# Table method for multideterminant ratios: limits and scaling

Take the $N$ electrons of one spin, $N$ reference orbitals $\phi_j$, and the $M$ virtual orbitals $\phi_a$ that occur in the expansion. Rows label electrons and columns label orbitals: $A_{ij}=\phi_j(\mathbf r_i)$ and $V_{ia}=\phi_a(\mathbf r_i)$. Assume $D_0=\det A\neq0$ and define the table $T=A^{-1}V$.

A *string* $I$ is a choice of $N$ orbitals, with Slater matrix $A_I$ and determinant $D_I$. It has rank $k$ if it replaces the holes $h_1<\dots<h_k$ of the reference by the particles $p_1<\dots<p_k$. With $T_I$ the $k\times k$ block of $T$ that has hole rows and particle columns,

$$\frac{D_I}{D_0}=\pm r_I,\qquad r_I=\det T_I, \tag{1}$$

and $r_0=1$ for the reference. A one-electron move changes $T$ by rank one, so all ratios cost $O(N^2+NM)+\sum_I O(k_I^3)$ per move. The sum runs over the $S$ distinct strings, reference included.

The numbers refer to C$_2$ with zero spin projection, two doubly occupied core orbitals, and eight electrons in eight active orbitals, CAS(8,8). Each spin has $N$ = 6 electrons, $n$ = 4 of them active, and $M$ = 4 virtual orbitals. There are $\binom nk\binom Mk$ strings of rank $k$, and $S=\binom{n+M}{n}$ = 70 in all.

### At "±": the column order fixes the sign

Put orbital $p_m$ in the column vacated by $h_m$. Then $A^{-1}A_I$ is the unit matrix with column $h_m$ replaced by column $p_m$ of $T$. Expansion along the $N-k$ remaining unit columns leaves $\det T_I$, with a plus sign.

If the columns are instead sorted, with virtual orbitals last, column $h_m$ travels to position $N-k+m$. Moving them in the order $m=k,\dots,1$ gives the sign $(-1)^{\sum_m(N-k+m-h_m)}$. The unsorted convention is used below.

### At "rank one": the two vectors

Move electron $e$ to $\mathbf r'$, where the orbitals take the values $u_j=\phi_j(\mathbf r')$ and $v_a=\phi_a(\mathbf r')$. Let $b$ be column $e$ of $A^{-1}$. Cofactor expansion along row $e$ gives $R=D_0'/D_0=u^{\mathsf T}b$. For $R\neq0$,

$$T'=T+\frac{b\,w^{\mathsf T}}{R},\qquad w^{\mathsf T}=v^{\mathsf T}-u^{\mathsf T}T. \tag{2}$$

To verify $A'T'=V'$, note that each unmoved row of $A$ annihilates $b$, while the moved row gives $u^{\mathsf T}T+w^{\mathsf T}=v^{\mathsf T}$.

The next move needs another column of the inverse, so the inverse is updated too. By the Sherman–Morrison formula, $b$ becomes $b/R$ and each other column $c$ becomes $c-(b/R)(u^{\mathsf T}c)$. This step is the $N^2$ in the cost.

### At "the table": dimensions

Normalised orbitals have dimension $L^{-3/2}$, with $L$ a length. Hence $w$ has dimension $L^{-3/2}$ and $b$ has $L^{3/2}$, while $T$, $R$ and $r_I$ are pure numbers.

Multiplying one row of both $A$ and $V$ by the same nonzero factor leaves $T$ unchanged. Likewise, scaling $u$ and $v$ together scales $R$ and $w$ together and leaves $T'$ unchanged. The size of a move is therefore measured by the dimensionless matrix $bw^{\mathsf T}/R$; a small $R$ caused by a common decay of all orbitals does not enlarge it.

### At "move": short steps

Let the orbitals be smooth, and displace the electron by $s$ along a fixed direction. At $s=0$ we have $R=1$ and, because $AT=V$, $w=0$. Write $w=sw^{(1)}+s^2w^{(2)}+\dots$ and $R=1+\eta s+\dots$, where $\eta$ is the directional derivative of $\ln|D_0|$. Equation (2) becomes

$$T'-T=s\,b\left[w^{(1)}+s\left(w^{(2)}-\eta w^{(1)}\right)\right]^{\mathsf T}+O(s^3).$$

With $R$ linearised, the series for $1/R$ converges for $|s|<1/|\eta|$. This crossover length is the linearly extrapolated distance to the node of $D_0$.

### At "$D_0\neq0$": approaching the reference node

Restrict $b$ to the holes and $w$ to the particles of $I$. The matrix determinant lemma, with adj the adjugate, gives

$$r_I'=r_I+\frac{\gamma_I}{R},\qquad \gamma_I=w_I^{\mathsf T}\,\mathrm{adj}(T_I)\,b_I. \tag{3}$$

Let $R\to0$ with $w$ finite and $\gamma_I$ tending to a nonzero limit. The minor then has a simple pole whatever its rank, and $D_I'/D_0=Rr_I+\gamma_I$ stays finite. The pole takes over below $|R|=|\gamma_I/r_I|$, with relative correction $Rr_I/\gamma_I$.

Suppose each entry of $T'$ carries a relative error of at most $\epsilon$. To first order, the error of $r_I'$ is bounded by $\epsilon$ times the sum of $|\text{entry}\times\text{cofactor}|$ over the block. For $k\ge2$ the cofactors are themselves minors of $T'$, so both factors are $O(1/R)$ and the relative error is $O(\epsilon/|R|)$. For $k=2$ the four products share one leading term, and the bound tends to

$$\frac{4K\epsilon}{|R|},\qquad K=\left|\frac{b_{h_1}b_{h_2}w_{p_1}w_{p_2}}{\gamma_I}\right|.$$

In a model with assumed $K$ = 1 and $\epsilon$ = 10⁻¹⁶, the bound reaches an assumed tolerance of 10⁻⁸ at $|R|$ = 4.0 × 10⁻⁸.

### At "cost": what is counted

Count the multiplications and divisions of dense linear algebra, leaving out additions, pivot searches and orbital evaluation. For now, each move is accepted.

Forming $R$ and $b/R$ takes $2N$ operations, and each of the other $N-1$ columns of the inverse takes $2N$, for a total of $2N^2$. Forming $w$ and the outer product in (2) takes $2NM$. The fixed cost is thus $W_0=2N(N+M)$.

In Gaussian elimination, a pivot with $j$ rows below it takes $j$ divisions and $j^2$ multiplications. Including the product of the pivots, a minor of rank $k\ge1$ costs

$$d(k)=\sum_{j=1}^{k-1}(j+j^2)+k-1=\frac{k^3+2k}{3}-1,$$

and $d(0)=0$. Let $\bar d$ be its mean over the $S$ strings. The *direct* route keeps one inverse per string, with each $A_I$ assumed invertible. The two costs and the gain $G=W_{\rm dir}/W_{\rm tab}$ obey

$$W_{\rm dir}=2N^2S,\qquad W_{\rm tab}=W_0+S\bar d,\qquad \frac1G=\frac{1+M/N}{S}+\frac{\bar d}{2N^2}. \tag{4}$$

For C$_2$ the nonzero ranks contribute as follows.

| Rank $k$ | Strings | $d(k)$ | Operations |
|---|---|---|---|
| 1 | 16 | 0 | 0 |
| 2 | 36 | 3 | 108 |
| 3 | 16 | 10 | 160 |
| 4 | 1 | 23 | 23 |

This gives $\bar d$ = 4.16 and $W_0$ = 120. Then $W_{\rm tab}$ = 411 against $W_{\rm dir}$ = 5040, so $G$ = 12.3. Keeping a separate inverse for each of the $S^2$ = 4900 products of an up and a down string would multiply $W_{\rm dir}$ by $S$. That factor is saved by sharing strings and is not part of $G$.

### At "$S$": short and long lists

Hold $N$, $M$ and $\bar d>0$ fixed. With $S_*=W_0/\bar d$, $x=S/S_*$ and $G_\infty=2N^2/\bar d$, equation (4) reads $G=G_\infty x/(1+x)$. Its limits are

$$G=\frac{SN}{N+M}\left[1-x+O(x^2)\right],\qquad G=G_\infty\left[1-\frac1x+O(x^{-2})\right].$$

The gain grows linearly with a short list and saturates once the minors outweigh the fixed cost. It exceeds 1 when $\bar d<2N^2$ and $S>W_0/(2N^2-\bar d)$.

With the C$_2$ parameters, break-even lies at $S$ = 1.77 and the crossover at $S_*$ = 28.9. The full list has $x$ = 2.42, on the long side, and reaches 70.8 percent of $G_\infty$ = 17.3.

### At "$N^2+NM$": many electrons or many virtual orbitals

The inverse dominates $W_0$ for $M<N$ and the table for $M>N$. C$_2$ has $M/N$ = 0.667.

Adding core electrons raises $N$ while $M$, $S$ and $\bar d$ stay fixed. Expanding (4) gives

$$G=S\left[1-\frac MN+\frac{M^2-S\bar d/2}{N^2}+O(N^{-3})\right].$$

In this limit the whole list costs as much as one determinant. The crossover $W_0=S\bar d$ lies at $N_*=\tfrac12\left(\sqrt{M^2+2S\bar d}-M\right)$, which is 10.2 for the CAS(8,8) list.

Each virtual orbital occurs in some string other than the reference, and a string holds at most $N$ of them. Hence $S\ge1+M/N$, and $S$ cannot stay fixed as $M\to\infty$ at fixed $N$. For the reference plus all single excitations, $S=1+NM$ and $\bar d=0$. At large $M$ the gain saturates:

$$G=\frac{N(1+NM)}{N+M}=N^2\left[1-\frac{N-1/N}{M}+O(M^{-2})\right].$$

### At "$k^3$": high rank

A minor costs as much as an inverse update when $d(k)=2N^2$, that is, $k^3+2k=\kappa^3$ with $\kappa=(6N^2+3)^{1/3}$. Inserting $k=\kappa-\beta/\kappa$ and choosing $\beta=2/3$ cancels the terms of orders $\kappa$ and $1/\kappa$, so

$$k_*=\kappa-\frac{2}{3\kappa}+O(\kappa^{-5}).$$

The crossover rank grows as $N^{2/3}$. For C$_2$ it is 5.92, above the highest rank present, 4.

### At "$\sum_I$": large active spaces

Take a complete, half-filled active space, $M=n$. The ranks follow the hypergeometric distribution $\binom nk^2/\binom{2n}{n}$, with mean $n/2$ and variance $\sigma^2=n^2/[4(2n-1)]$. Symmetry under $k\to n-k$ removes the third central moment, so $\langle k^3\rangle=n^3/8+3n\sigma^2/2$. Therefore

$$\bar d=\frac{n^3}{24}+\frac{n^3}{8(2n-1)}+\frac n3-1+\frac1S,$$

where $1/S$ corrects the polynomial for $d(k)$ at $k=0$. This vanishes at $n=1$, where the single ratio is read from the table. At large $n$ it becomes $(n^3/24)[1+3/(2n)+O(n^{-2})]$.

Stirling's formula gives $S\sim4^n/\sqrt{\pi n}$, so $W_0/S$ decays exponentially. With two core orbitals, $N=n+2$ and

$$G=\frac{48}{n}\left[1+\frac{5}{2n}+O(n^{-2})\right].$$

The gain from separate eliminations thus falls through 1 between $n$ = 50 and 51.

Completeness permits a cheaper evaluation. Deleting one hole and one particle from a string gives another string of the list. If the minors are stored in order of rank, Laplace expansion gives each one with $k\ge2$ in $k$ multiplications. The mean rank is $n/2$ and the $n^2$ singles are free, so the minors cost $Sn/2-n^2$ in all, and the gain grows as $4N^2/n$ at large $n$. For C$_2$ the minors then cost 124 operations instead of 291, and the gain is 20.7. The remaining comments use the elimination count (4).

The plot below shows both gains and their large-$n$ limits for $M=n$ and $N=n+2$, with the counts continued smoothly between integer $n$. For small $n$ the fixed cost $W_0$ dominates and the two gains rise together. With separate eliminations the gain peaks near the C$_2$ value $n$ = 4 and drops below 1 beyond $n$ = 50, whereas with Laplace expansion it keeps growing.

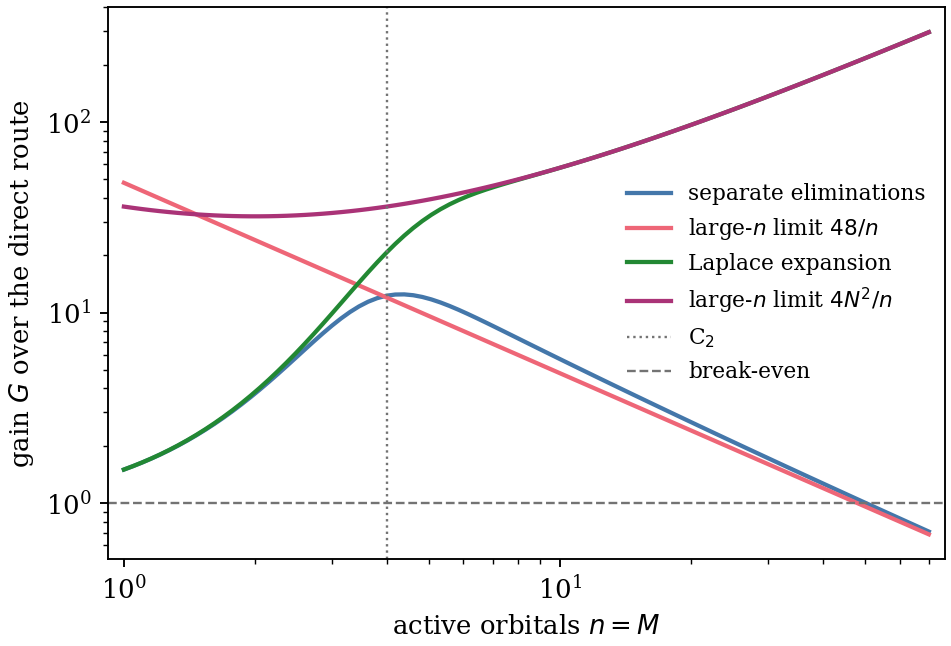

### At "per move": rejected proposals

Let a fraction $f$ of the proposals be accepted. The direct route needs $N$ operations per string to test a proposal and spends the other $2N^2-N$ on acceptance. The table route forms $T'$ and all minors for each proposal, at cost $W_r=2N(M+1)+S\bar d$, and defers the remaining $2N(N-1)$. Hence

$$G(f)=\frac{SN\,[1+(2N-1)f]}{W_r+2N(N-1)f}=\frac{SN}{W_r}\left[1+\left(2N-1-\frac{2N(N-1)}{W_r}\right)f+O(f^2)\right].$$

The direct cost crosses over from tests to updates at $f=1/(2N-1)$, which is 0.0909 for C$_2$. There $G(0)$ = 1.20, and an assumed acceptance $f$ = 0.5 gives $G$ = 7.17. Equation (4) is recovered at $f=1$.

### At "all ratios": the wavefunction still has to be summed

With $N_{\rm det}$ nonzero coefficients $C_{IJ}$,

$$\Psi=D_0^\uparrow D_0^\downarrow\sum_I r_I^\uparrow g_I,\qquad g_I=\sum_J C_{IJ}\,r_J^\downarrow .$$

The vector $g$ is constant while up electrons move. If the spins are swept in turn, one contraction of $N_{\rm det}$ multiplications serves $N$ moves, and the sums cost $W_c=S+N_{\rm det}/N$ per move. They overtake $W_{\rm tab}$ at $N_{\rm det}^*=N(W_{\rm tab}-S)$, which is 2046 for C$_2$. For $N_{\rm det}=S^2$ and large $n$, the ratio $W_c/W_{\rm tab}\sim S/(N\bar d)$ grows exponentially.

Spatial symmetry decides on which side C$_2$ falls. Take the active orbitals as the $D_{2h}$-adapted combinations of the 2s and 2p functions, with the bond along $z$: two $a_g$, two $b_{1u}$, and one each of $b_{2u}$, $b_{3u}$, $b_{2g}$ and $b_{3g}$.

An operation that reverses the sign of $m$ of these has a trace $\chi_m$ on the active strings, equal to the coefficient of $t^4$ in $(1+t)^{8-m}(1-t)^m$. The identity has $m=0$, the two mirror planes containing the bond have $m=2$, and the other five operations have $m=4$. The traces are $\chi_0$ = 70, $\chi_2$ = -10 and $\chi_4$ = 6. The doubly occupied core is invariant, so character orthogonality counts the totally symmetric products as

$$N_{\rm det}=\tfrac18\left(\chi_0^2+2\chi_2^2+5\chi_4^2\right),$$

which is 660. Each string survives, because its product with itself is totally symmetric, so $W_{\rm tab}$ is unchanged.

With all 4900 products, the sums take 887 operations per move and outweigh the 411 spent on the ratios. With the 660 totally symmetric products they take 180, and the ratios are the larger cost.